# Optimum bias point of a shot-limited two-beam interferometer

## Result and conventions

A homodyne vibrometer reflects one of its two beams from a micromechanical resonator and recombines it with the other on a photodetector. The detected optical power is

$$P(\phi)=P_0\,[1+V\cos\phi],\qquad \phi=kx+\phi_0,\qquad k=\frac{4\pi}{\lambda}.$$

Here $x$ is the displacement along the beam, $\lambda$ is the wavelength, and $V$ is the fringe visibility, with $0<V<1$. The factor $4\pi$ arises because a displacement $x$ at normal incidence changes the round-trip path by $2x$. The constant $\phi_0$ is set by the path difference of the arms and selects the bias phase. The fringe-averaged power $P_0$ is held fixed while the bias is varied.

Spectral densities are one-sided. "Quadrature" means $\cos\phi=0$, and $s=\sqrt{1-V^2}$. The displacement noise power $S_x$ is smallest at

$$\boxed{\cos\phi_{\rm opt}=-\frac{1-s}{V}},\qquad \boxed{\frac{S_x(\phi_{\rm opt})}{S_x(\pi/2)}=\frac{1+s}{2}}.$$

The cosine is negative, so the optimum lies between quadrature and the dark fringe. Each fringe period contains two such points, $\phi_{\rm opt}$ and $2\pi-\phi_{\rm opt}$, with slopes of opposite sign.

## First derivation: noise spectrum and slope

Let $\eta$ be the quantum efficiency of the detector and $e$ the elementary charge. The mean photocurrent is

$$i=\mathcal R P,\qquad \mathcal R=\frac{\eta e\lambda}{hc}.$$

Its shot noise has the white spectral density $S_i=2ei$. A small displacement $\delta x$ about the bias point changes the current by $(di/dx)\,\delta x$, with

$$\frac{di}{dx}=-\mathcal R P_0Vk\sin\phi .$$

Dividing the current noise by the squared slope refers it to displacement:

$$S_x(\phi)=\frac{2e\,\mathcal R P_0(1+V\cos\phi)}{(\mathcal R P_0Vk\sin\phi)^2}
=\frac{hc\lambda}{8\pi^2\eta P_0V^2}\;\frac{1+V\cos\phi}{\sin^2\phi}.$$

At quadrature the last fraction equals 1, so the prefactor is the quadrature value

$$S_q=\frac{hc\lambda}{8\pi^2\eta P_0V^2}.$$

The bias phase thus enters through a function of $u=\cos\phi$:

$$F(u)=\frac{1+Vu}{1-u^2},\qquad -1<u<1 .$$

Its derivative is

$$F'(u)=\frac{V(1-u^2)+2u(1+Vu)}{(1-u^2)^2}=\frac{Vu^2+2u+V}{(1-u^2)^2}.$$

The numerator vanishes at

$$u_\pm=\frac{-1\pm s}{V}.$$

The product of these roots is 1, and both are negative and distinct. Hence the root of smaller magnitude, $u_+=-(1-s)/V$, lies inside the interval, and $u_-$ lies outside it. The numerator equals $-2(1-V)<0$ at $u=-1$ and $2(1+V)>0$ at $u=1$. Therefore $F$ falls up to $u_+$ and rises beyond it, which makes $u_+$ the global minimum on the interval.

To evaluate the minimum, note first that

$$1+Vu_+=s .$$

With $V^2=(1-s)(1+s)$,

$$1-u_+^2=1-\frac{(1-s)^2}{(1-s)(1+s)}=1-\frac{1-s}{1+s}=s\,\frac{2}{1+s}.$$

The quotient is

$$F(u_+)=\frac{1+Vu_+}{1-u_+^2}=\frac{1+s}{2}.$$

Since $S_x/S_q=F$, both parts of the result follow.

## Second derivation: photon counts and a tangent line

### Information in the counts

Now let the detector count photoelectrons during a gate of length $\tau$, while $x$ is constant. The count $n$ is Poisson distributed with mean

$$N(\phi)=N_0(1+V\cos\phi),\qquad N_0=\frac{\eta P_0\tau\lambda}{hc}.$$

The logarithm of the probability of $n$ counts is $n\ln N-N-\ln n!$. Its derivative with respect to $x$ is

$$\frac{dN}{dx}\,\frac{n-N}{N}.$$

The variance of $n$ is $N$, so the mean square of this derivative, the Fisher information, is

$$J=\frac{1}{N}\left(\frac{dN}{dx}\right)^2=4\left(\frac{d\sqrt N}{dx}\right)^2 .$$

By the Cramér–Rao theorem, an estimator that is unbiased to first order about the bias point $x_b$ has a variance of at least $1/J$ there. The estimator

$$\hat x=x_b+\frac{n-N(x_b)}{(dN/dx)_{x_b}}$$

satisfies that condition and has variance $N/(dN/dx)^2=1/J$ at $x_b$. The displacement noise power is therefore proportional to $1/J$, and the best bias is the phase at which $\sqrt N$ changes fastest.

### The steepest point of the square root

Define two positive lengths,

$$A=\frac{\sqrt{1+V}+\sqrt{1-V}}{2},\qquad B=\frac{\sqrt{1+V}-\sqrt{1-V}}{2}.$$

They satisfy $A>B$, $A^2+B^2=1$, $2AB=V$ and $A^2-B^2=s$. Consequently

$$A^2=\frac{1+s}{2},\qquad B^2=\frac{1-s}{2},$$

$$r(\phi)\equiv\sqrt{1+V\cos\phi}=\left|A+Be^{i\phi}\right| .$$

In the complex plane, let $O$ be the origin, $C$ the fixed point $-A$, and $Q$ the point $Be^{i\phi}$. As $\phi$ varies, $Q$ moves on a circle of radius $B$ about $O$, and $r$ is the distance $CQ$.

Differentiating $r^2=1+2AB\cos\phi$ gives

$$r\left|\frac{dr}{d\phi}\right|=AB\,|\sin\phi| .$$

The right side is twice the area of triangle $COQ$. The same doubled area equals $r\,d_\perp$, where $d_\perp$ is the perpendicular distance from $O$ to the line $CQ$. Hence

$$\left|\frac{dr}{d\phi}\right|=d_\perp .$$

Because $Q$ lies on that line, $d_\perp\le OQ=B$. Equality requires $OQ\perp CQ$, so that $CQ$ is tangent to the circle. Such a tangent exists because $C$ lies outside the circle, $A>B$.

At tangency, triangle $COQ$ has its right angle at $Q$, hypotenuse $A$ and leg $OQ=B$. For $0<\phi<\pi$ its angle at $O$ is $\pi-\phi$, so

$$\cos\phi_{\rm opt}=-\frac BA=-\frac{B^2}{AB}=-\frac{1-s}{V}.$$

The mirror-image tangent gives the second optimum in the period.

### The noise ratio

Since $\sqrt N=\sqrt{N_0}\,r$ and $d\phi/dx=k$, the information is $J=4N_0k^2d_\perp^2$. At the optimum,

$$J_{\rm opt}=4N_0k^2B^2=2N_0k^2(1-s).$$

At quadrature $r=1$ and $d_\perp=AB=V/2$, which gives $J_q=V^2N_0k^2$. The noise ratio is

$$\frac{1/J_{\rm opt}}{1/J_q}=\frac{V^2}{2(1-s)}=\frac{1+s}{2}.$$

The absolute scales also agree. White displacement noise of one-sided density $S_q$, averaged over $\tau$, has variance $S_q/(2\tau)$. Inserting $N_0$ and $k$ into $1/J_q$ gives this same value.

## Values for a model vibrometer

Consider a model vibrometer with $\lambda$ = 633 nm, $V$ = 0.8, $P_0$ = 0.001 W and an assumed quantum efficiency $\eta$ = 0.7. Its noise is evaluated in a bandwidth of 10000 Hz, for which the rms displacement noise is the square root of $S_x$ times the bandwidth.

| Quantity | Quadrature | Optimum |
|---|---:|---:|
| Bias phase (degrees) | 90 | 120 |
| $\cos\phi$ | 0 | −0.500 |
| Detected power divided by $P_0$ | 1 | 0.600 |
| $S_x/S_q$ | 1 | 0.800 |
| rms displacement noise (nm) | 1.89 × 10⁻⁴ | 1.69 × 10⁻⁴ |

Moving from quadrature to the optimum changes the static path setting by the equivalent of 26.4 nm of displacement. The rms noise is multiplied by 0.894. For equal variance after averaging, the required averaging time is multiplied by 0.800, because the variance is $S_x/(2\tau)$.

The plot below shows $S_x/S_q$ against the bias phase at $V$ = 0.8, together with its two factors, the shot noise and the inverse squared slope, each relative to its value at quadrature. Just beyond quadrature the fall in shot noise outweighs the loss of slope, so the displacement noise drops to its minimum of 0.800 at 120 degrees; past that point the loss of slope prevails and the noise rises again.

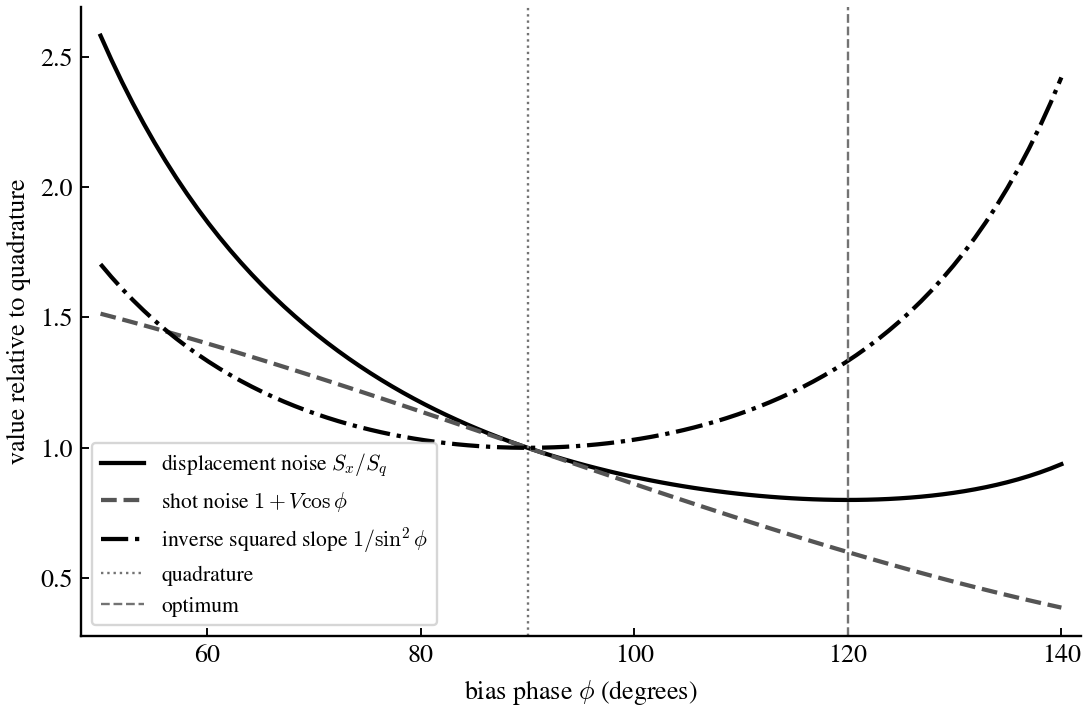

## What each route assumes

Both routes take $P_0$, $V$ and $\eta$ to be independent of the bias phase, require $0<V<1$, and include shot noise as the sole noise source. Both describe displacements small enough for a first-order expansion about the bias point.

**The spectral route** assumes white current noise of density $2ei$, evaluated at the mean current of the bias point, and a linear conversion from displacement to current. It uses the second moment of the noise and does not require the full probability distribution of the counts.

**The counting route** assumes Poisson counts, a displacement that is constant during the gate, and an estimator unbiased to first order at the bias point. In return, it shows that no other estimator of this class, using the same count, has a smaller variance there. The lengths $A$ and $B$ are defined from $V$ alone, so the geometry does not require them to be the field amplitudes of the two beams.

The premise of pure shot noise can be relaxed in one case without a new minimisation. Let a phase-independent white current noise add $d$ times the shot-noise density belonging to $P_0$. Then $F$ is replaced by

$$\frac{1+d+Vu}{1-u^2}=(1+d)\,\frac{1+V'u}{1-u^2},\qquad V'=\frac{V}{1+d}.$$

The optimum phase and the ratio to the new quadrature noise follow from the boxed formulas with $V$ replaced by $V'$.